Appendix. Maximum spectral purity of a blackbody source at 13.5 nm

A.1 Definitions and statement of the result

The spectral purity η of a source is the power it emits in a prescribed wavelength band divided by the power it emits at all wavelengths. Both powers are taken per unit area of the emitting surface and summed over the outward hemisphere; a power per unit area is called a flux. The band has sharp edges at λ₀(1 − b/2) and λ₀(1 + b/2), so that b = Δλ/λ₀ is its full relative width, with 0 < b < 2. Numerical values refer to λ₀ = 13.5 nm and b = 0.02, a band of 2 percent. The band is held fixed while the temperature is varied.

Temperatures are written as energies, θ = k_BT, where k_B is Boltzmann's constant. With Planck's constant h and the speed of light c, the photon energy at the central wavelength is E₀ = hc/λ₀ = 91.84 eV. The reduced energy of a photon of frequency ν is u = hν/θ, and its value at the central wavelength is x = E₀/θ. The long-wavelength and short-wavelength edges of the band lie at

x_L = x/(1 + b/2),   x_S = x/(1 − b/2).   (1)

The intensity I_ν is the power per unit area normal to the ray, per unit solid angle and per unit frequency. The flux per unit frequency is F_ν. The refractive index is taken as one throughout.

The result to be derived is that a blackbody has, to first order in b, the purity

η = b g(x),   g(x) = (15/π⁴) x⁴/(eˣ − 1),   (2)

and that this has a single maximum, at the positive root x* of

x = 4(1 − e⁻ˣ).   (3)

The first derivation counts the modes of an equilibrium radiation field and differentiates the narrow-band purity. The second solves the transfer equation in a plasma slab and locates the optimum of a band of finite width by comparing its two edges. Neither uses an intermediate result of the other.

A.2 First derivation: statistics of the photon gas

Spectrum. Consider radiation in thermal equilibrium in a cavity of volume V, in the limit of large V, where sums over modes become integrals. With periodic boundary conditions the allowed wave vectors have the density V/(2π)³ in wave-vector space, and each carries two polarisations. A shell of radius k = 2πν/c and thickness dk therefore contains, per unit volume,

2 · 4πk² dk/(2π)³ = (8πν²/c³) dν   (4)

modes. A mode occupied by n photons has the energy nhν above its ground state. The walls create and absorb photons, so the photon number is unconstrained and the chemical potential is zero. The probability of n photons is then proportional to exp(−nu), and the partition function of the mode is the geometric series Z = 1/(1 − exp(−u)). The mean occupation is

⟨n⟩ = −d ln Z/du = 1/(exp(u) − 1).   (5)

The energy per unit volume and frequency is the product of the mode density in (4), the photon energy hν and the occupation (5). This energy moves at the speed c and is spread evenly over the solid angle 4π. Multiplication by c/(4π) gives Planck's intensity,

I_ν = (2hν³/c²)/(exp(u) − 1).   (6)

A black surface is defined here as one that emits the intensity (6) in every outward direction. Let μ be the cosine of the angle between a ray and the surface normal. The projected area is proportional to μ, and the element of solid angle is 2π dμ, so that

F_ν = 2π ∫₀¹ I_ν μ dμ = πI_ν.   (7)

Total flux. The substitution ν = θu/h in the integral of (7) over all frequencies gives

F = [2πθ⁴/(h³c²)] J,   J = ∫₀^∞ u³ du/(exp(u) − 1).   (8)

For u > 0 the factor 1/(exp(u) − 1) is the sum of exp(−nu) over n = 1, 2, 3, … . All terms are positive and may be integrated one by one. The integral of u³ exp(−nu) is 6/n⁴, and Euler's sum Σ 1/n⁴ = π⁴/90 yields

J = π⁴/15,   F = 2π⁵θ⁴/(15h³c²) = σT⁴,   (9)

where σ is the Stefan–Boltzmann constant.

Fraction in the band. Division of (7) by (9) gives the share of the power in a frequency interval dν:

F_ν dν/F = (15/π⁴) u³ du/(exp(u) − 1) = g(u) du/u.   (10)

Thus g is the share of the power per unit interval of ln ν. Since λν = c, intervals of ln ν and ln λ have equal magnitude. Write the wavelengths in the band as λ = λ₀(1 + s), so that u = x/(1 + s) and |du/u| = ds/(1 + s). Then

η = ∫ g(x/(1 + s)) ds/(1 + s),   −b/2 ≤ s ≤ b/2.   (11)

The integrand equals g(x) at s = 0, and its term linear in s cancels between the two halves of the band. Hence η = b g(x) + O(b³), which is (2).

Maximum. At fixed λ₀, varying θ is equivalent to varying x. The logarithmic derivative of g is

d ln g/d ln x = 4 − q(x),   q(x) = x/(1 − e⁻ˣ).   (12)

The function q tends to 1 as x → 0 and grows without bound as x → ∞. Its derivative is

dq/dx = [1 − (1 + x)e⁻ˣ]/(1 − e⁻ˣ)²,

which is positive for x > 0 because eˣ > 1 + x. It follows that q passes through 4 once. Below that point g rises and above it g falls, so the point is the global maximum. The condition q = 4 is equation (3).

To solve (3), subtract 4 from both sides and multiply by exp(x − 4):

(x − 4) exp(x − 4) = −4e⁻⁴.

The Lambert function W is defined by W exp(W) = z and has two real branches for −1/e < z < 0. The lower branch gives x − 4 = −4, that is x = 0, a root introduced when q = 4 was multiplied by 1 − e⁻ˣ. The principal branch W₀ gives the maximum:

x* = 4 + W₀(−4e⁻⁴) = 3.92069.   (13)

Equation (3) implies exp(x*) − 1 = x*/(4 − x*), which removes the exponential from the peak value:

g(x*) = (15/π⁴) x*³(4 − x*) = 0.7360.   (14)

The optimum temperature and the maximum narrow-band purity are therefore

θ* = E₀/x* = 23.4 eV,   η* = b g(x*) = 1.47 percent.   (15)

The wavelength enters θ* but not η*. At a given relative width, a band at another wavelength has the same maximum purity, reached at a temperature proportional to 1/λ₀.

A.3 Second derivation: transport through a plasma slab

Emission and absorption. Consider a uniform, stationary plasma slab of thickness L that does not scatter radiation and is not illuminated from outside. Its matter is in local thermodynamic equilibrium (LTE) at the temperature θ: the charge states obey the Saha equation, the levels of each ion obey the Boltzmann law, and the free electrons have a Maxwell distribution. The radiation in the slab is not assumed to be in equilibrium.

Resolve every radiative process into pairs of states, a lower state 1 and an upper state 2, separated by the energy hν. For photoionisation and bremsstrahlung, a state containing a free electron means the ion together with an electron in a narrow range of energy. With number densities n₁, n₂ and statistical weights w₁, w₂, the LTE premise gives for each pair

n₂/n₁ = (w₂/w₁) exp(−u).   (16)

Let A₂₁, B₂₁ and B₁₂ be the Einstein coefficients of spontaneous emission, stimulated emission and absorption, the last two defined with respect to the intensity per unit frequency. They are independent of the temperature and of the radiation field. The emission coefficient j_ν and the net absorption coefficient κ_ν are sums over the pairs whose frequencies lie within dν:

j_ν dν = (hν/4π) Σ n₂A₂₁,
κ_ν dν = (hν/4π) Σ (n₁B₁₂ − n₂B₂₁).   (17)

By (16), the ratio of emission to net absorption for a single pair is

S = n₂A₂₁/(n₁B₁₂ − n₂B₂₁) = a/(r exp(u) − 1),   (18)

where a = A₂₁/B₂₁ and r = w₁B₁₂/(w₂B₂₁) do not depend on θ.

Source function. To determine a and r, place the same matter in a closed enclosure at the temperature θ. Detailed balance requires each pair to emit as much as it absorbs, so S equals the intensity of the enclosure radiation. Two properties of that radiation are taken as premises. First, its intensity at a fixed frequency grows without bound as θ → ∞. Second, it obeys Wien's scaling law for equilibrium radiation, I_ν = ν³Φ(ν/θ), where Φ is an unspecified function that, by Kirchhoff's law, is the same for all matter.

As θ → ∞, exp(u) tends to 1. If r exceeded 1, the ratio (18) would remain bounded, and if r were below 1, it would become negative. The first premise therefore requires r = 1. The second then gives

a/ν³ = Φ(ν/θ) [exp(hν/θ) − 1].

The left side is independent of θ, while the right side is a function of ν/θ. Varying θ at fixed ν sweeps this argument through all positive values, so the right side is a constant C, common to all pairs. Every pair at the frequency ν thus has the same ratio (18), and the sums (17) have that ratio too:

j_ν/κ_ν = S_ν = Cν³/(exp(u) − 1).   (19)

The abundances of the charge states have cancelled from this source function. In LTE the ionisation balance acts on the emitted spectrum through κ_ν, which is positive wherever a transition exists, since n₁B₁₂ − n₂B₂₁ = n₂B₂₁(exp(u) − 1).

Emergent flux. Let z be the distance from the rear face of the slab and μ the direction cosine of an outgoing ray. The transfer equation is

μ dI_ν/dz = κ_ν(S_ν − I_ν),   with I_ν = 0 at z = 0.

Its solution is I_ν = S_ν[1 − exp(−κ_νz/μ)]. With the optical depth τ = κ_νL, the flux through the front face is

F_ν = 2π ∫₀¹ I_ν μ dμ = πS_ν ε(τ),
ε(τ) = 1 − 2 ∫₀¹ μ exp(−τ/μ) dμ = 1 − 2E₃(τ),   (20)

where E₃ is the exponential integral of order three. Since exp(−τ/μ) ≤ exp(−τ) for 0 < μ ≤ 1, the emissivity ε satisfies

1 − exp(−τ) ≤ ε(τ) ≤ 1.   (21)

Suppose that κ_ν > 0 at every frequency and let L → ∞; this is the opaque limit. Then ε rises monotonically to 1 at each frequency, and by the monotone convergence theorem the in-band and total fluxes tend to the corresponding integrals of πS_ν. The common factor πC(θ/h)⁴ cancels from their ratio:

η = (1/J) ∫ u³ du/(exp(u) − 1),   x_L ≤ u ≤ x_S.   (22)

Here J denotes the integral of the same function from 0 to ∞. The value of C is not needed.

Normalisation by a contour integral. For a complex variable ζ define

f(ζ) = ζ²(ζ − 2πi)²/(exp(ζ) − 1).

In the strip 0 ≤ Im ζ ≤ 2π the denominator has simple zeros at 0 and 2πi, and both are cancelled by the double zeros of the numerator. By Cauchy's theorem, the integral of f anticlockwise around the rectangle with corners 0, X, X + 2πi and 2πi vanishes. The contribution of the right side tends to zero as X → ∞, because the denominator grows exponentially.

On the lower side ζ = u, and on the upper side ζ = u + 2πi. The denominators are equal and the sides are traversed in opposite directions, so the numerators combine to

u²(u − 2πi)² − (u + 2πi)²u² = −8πi u³.

These two sides together contribute −8πiJ. On the left side ζ = it, with t running from 2π down to 0. There the numerator is t²(2π − t)², and

1/(exp(it) − 1) = −1/2 − (i/2) cot(t/2).

The numerator is even about t = π and the cotangent is odd about that point, so the cotangent term integrates to zero. The left side contributes

(i/2) ∫ t²(2π − t)² dt = (i/2)(2π)⁵/30,   0 ≤ t ≤ 2π.

Setting the sum of the contributions to zero gives

J = (2π)⁵/(60 · 8π) = π⁴/15.   (23)

Optimum of a finite band. The ratio of the limits in (22),

ρ = x_S/x_L = (1 + b/2)/(1 − b/2) > 1,

is independent of temperature. On the axis ln u the band is therefore a window of fixed length ln ρ, and the integrand per unit ln u is, with (23), the function g(u) written in (2). Raising the temperature slides the window towards smaller u. It gains power at one edge and loses power at the other:

dη/d ln θ = g(x_L) − g(x_S).   (24)

The purity is stationary when the two edges have equal height. With y = x_L and x_S = ρy, this condition reads

(exp(ρy) − 1)/(exp(y) − 1) = ρ⁴.   (25)

Put v = exp(y). The left side of (25) is the slope of the chord of the curve v^ρ between the abscissae 1 and v. The curve is strictly convex for ρ > 1, so the slope increases strictly with v, from ρ at v → 1 to infinity. Since ρ⁴ > ρ, equation (25) has one positive root.

At temperatures below that root's temperature, y is larger than the root, the chord slope exceeds ρ⁴, and g(x_L) > g(x_S). The purity then rises on heating. At higher temperatures the inequalities are reversed and it falls. The root is thus the global maximum for a band of any allowed width. For b = 0.02, numerical solution of (25) and integration of (22) give

x = y(1 + b/2) = 3.92042,   θ = 23.4261 eV,   η = 1.47205 percent.   (26)

Narrow-band limit. Subtract 1 from both sides of (25), divide by ρ − 1 and let ρ → 1. The right side tends to 4, and the left side tends to v ln v/(v − 1). This is the chord slope of the strictly convex function v ln v, so it too increases strictly, starting from 1, and crosses 4 once. The root of (25) converges to that crossing. In the same limit y tends to x, and the condition becomes x eˣ/(eˣ − 1) = 4, which is (3).

Write x = 4 − δ and p = 4e⁻⁴ = 0.07326. Equation (3) becomes δ = p exp(δ). The Lagrange inversion theorem gives the solution as a series that converges for p < 1/e:

x* = 4 − Σ nⁿ⁻¹pⁿ/n! = 4 − p − p² − (3/2)p³ − … = 3.92069,   (27)

where the sum runs over n ≥ 1. The interval in (22) has the length x_S − x_L = bx/(1 − b²/4). To first order in b the integral is bx times the integrand at x, and with (23) this is (2). The second route therefore also gives θ* = 23.4 eV and η* = 1.47 percent.

A.4 Agreement of the narrow-band and finite-band optima

The difference between (15) and (26) follows from the next term of (11). Let D stand for the operator x d/dx. The second derivative of the integrand of (11) with respect to s, at s = 0, is (D² + 3D + 2)g. Odd powers of s integrate to zero, and s²/2 integrates to b³/24, so

η = b g + (b³/24)(D² + 3D + 2)g + O(b⁵).   (28)

From (12), Dg = (4 − q)g and Dq = q(1 + x − q). Consequently

D²g = [(4 − q)² − q(1 + x − q)] g.

At x*, where q = 4, these relations reduce to Dg = 0 and D²g = −4(x* − 3)g. The curvature is nonzero, so the correction in (28) displaces the optimum by an amount of order b², and the displacement changes the peak height at relative order b⁴. The maximum for a finite band is therefore

η_max = η* [1 − (2x* − 7)b²/12 + O(b⁴)].   (29)

For b = 0.02 the predicted relative reduction is 2.80 × 10⁻⁵. The reduction found by comparing (26) directly with (15) is 2.80 × 10⁻⁵.

A.5 An overheated tin plasma at 60 eV

Model the source as a uniform tin plasma in LTE, opaque at all frequencies, at θ = 60 eV. It is overheated in the sense that θ > θ*. By (19) and (22), its purity does not depend on which tin ions are present, and the values below belong to this opaque model.

The product of (2) and (9) is the in-band flux, to first order in b:

F_band = [2πbE₀⁴/(h³c²)]/(eˣ − 1).   (30)

Its logarithmic derivative with respect to θ is q(x), whereas that of the total flux is 4. Since q > 1, the in-band flux rises at every temperature. The purity falls above θ* because there q < 4, so that the total flux rises faster. In the following comparison the shares outside the band are integrals of (10) beyond the edges (1).

Quantity | At the optimum | Overheated
Temperature θ (eV) | 23.4 | 60
Reduced energy x | 3.92 | 1.53
Exponent q(x) | 4 | 1.95
Purity (percent) | 1.47 | 0.467
Share at shorter wavelengths (percent) | 41.0 | 89.8
Share at longer wavelengths (percent) | 57.5 | 9.71
In-band flux (W/cm²) | 4.56 × 10⁸ | 6.22 × 10⁹
Total flux (W/cm²) | 3.10 × 10¹⁰ | 1.33 × 10¹²

Heating from θ* to 60 eV multiplies the in-band flux by 13.7 and the total flux by 43.0. The purity falls to 0.317 of its maximum. The power emitted outside the band for each watt inside it, (1 − η)/η, rises from 66.9 W to 213 W. The peak of the spectrum per unit ln λ, at the wavelength hc/(x*θ), moves from λ₀ to 5.27 nm. The finite-width term in (28) changes the purity of the overheated plasma by the relative amount 1.87 × 10⁻⁴.

Because g is monotonic on each side of its peak, the equation g(x) = g(x*)/2 has two roots. They correspond to θ = 13.5 eV and θ = 47.2 eV, and between these temperatures the purity exceeds half its maximum. The overheated plasma lies above this interval.

The plot below shows the blackbody purity against temperature for λ₀ = 13.5 nm and b = 0.02; the narrow-band result (2) and the finite-band integral (22) coincide on this scale. The purity rises steeply to 1.47 percent at θ* = 23.4 eV and falls more slowly on the hot side, reaching 0.467 percent at 60 eV.

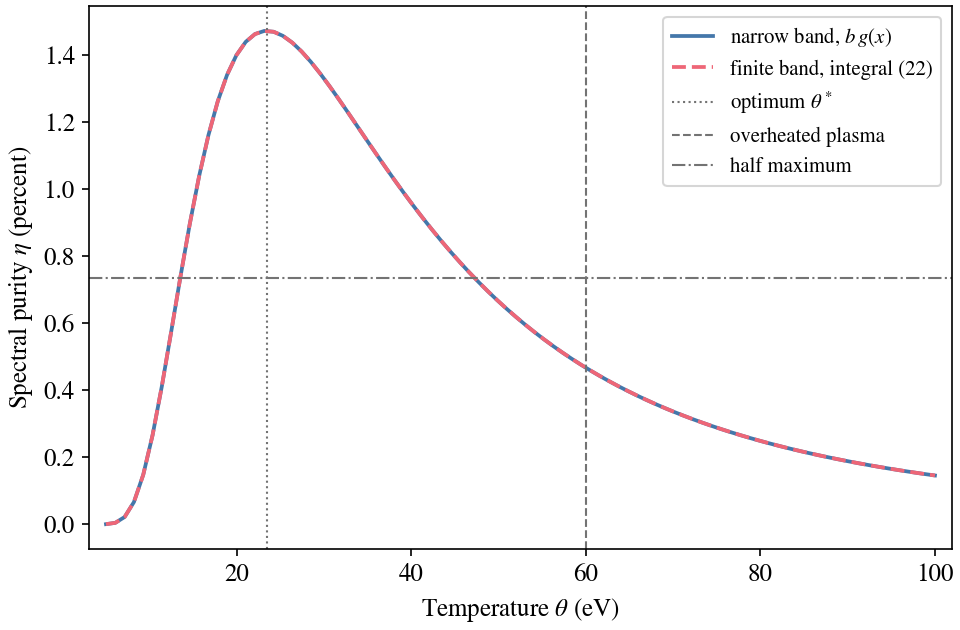

A.6 What each route assumes

The first route places its premises on the radiation. The field is in thermal equilibrium at one temperature with zero chemical potential. Its modes form a continuum with two polarisations and the dispersion relation ν = ck/(2π), and their energies are quantised in units of hν. The source emits this equilibrium intensity in all outward directions. No description of the emitting matter is required. These premises fix the absolute fluxes (9) and (30) as well as the purity. The optimum is obtained to first order in b, with the correction (29).

The second route places its premises on the matter and on the transport. The populations obey LTE at one temperature, and the Einstein coefficients satisfy detailed balance. The slab is uniform, stationary, free of scattering and not illuminated, and it is taken to the opaque limit. Mode counting is replaced by Wien's scaling law and by the unbounded growth of the equilibrium intensity with temperature. The constant C remains undetermined, so this route fixes the purity but not the absolute flux; comparison of (19) with (6) identifies C = 2h/c². The optimum condition (25) holds without a restriction to narrow bands.

Both routes use the Boltzmann factor, the photon energy hν, a refractive index of one and a band with sharp edges. Both assume a single temperature, but the maximum extends to a source made of black patches at different temperatures, or passing through a sequence of blackbody states. The purity of such a source is the average of the individual purities, weighted by the energies radiated, and this average cannot exceed η_max.

The second route also shows what the opaque limit contributes. At finite optical depth, (20) gives

η_slab = η ε_band/ε_all,   (31)

where η is the blackbody purity at the same temperature, and ε_band and ε_all are the averages of ε over the band and over the whole spectrum, both weighted by S_ν. If τ is independent of frequency, the averages are equal and the blackbody purity holds at any thickness. If τ ≥ τ₀ > 0 at all frequencies, (21) confines η_slab/η between 1 − exp(−τ₀) and its reciprocal.

If the optical depth is larger inside the band than outside, the blackbody maximum can be exceeded. Take a model slab at 60 eV with assumed optical depths of 3 inside the band and 0.03 at all other frequencies. Equation (20) gives the emissivities ε_in = 0.982 and ε_out = 0.0560, and (31) becomes

η_slab = ε_in η/[ε_in η + ε_out(1 − η)] = 7.60 percent.   (32)

This model value is 5.16 times η*, although the in-band flux is below that of a blackbody at the same temperature by the factor ε_in. The maximum of 1.47 percent at 23.4 eV thus bounds the purity of black and grey emitters, and a uniform LTE slab can exceed it if its emissivity is concentrated in the band. By (21), the in-band flux of such a slab remains bounded by the blackbody value at its own temperature.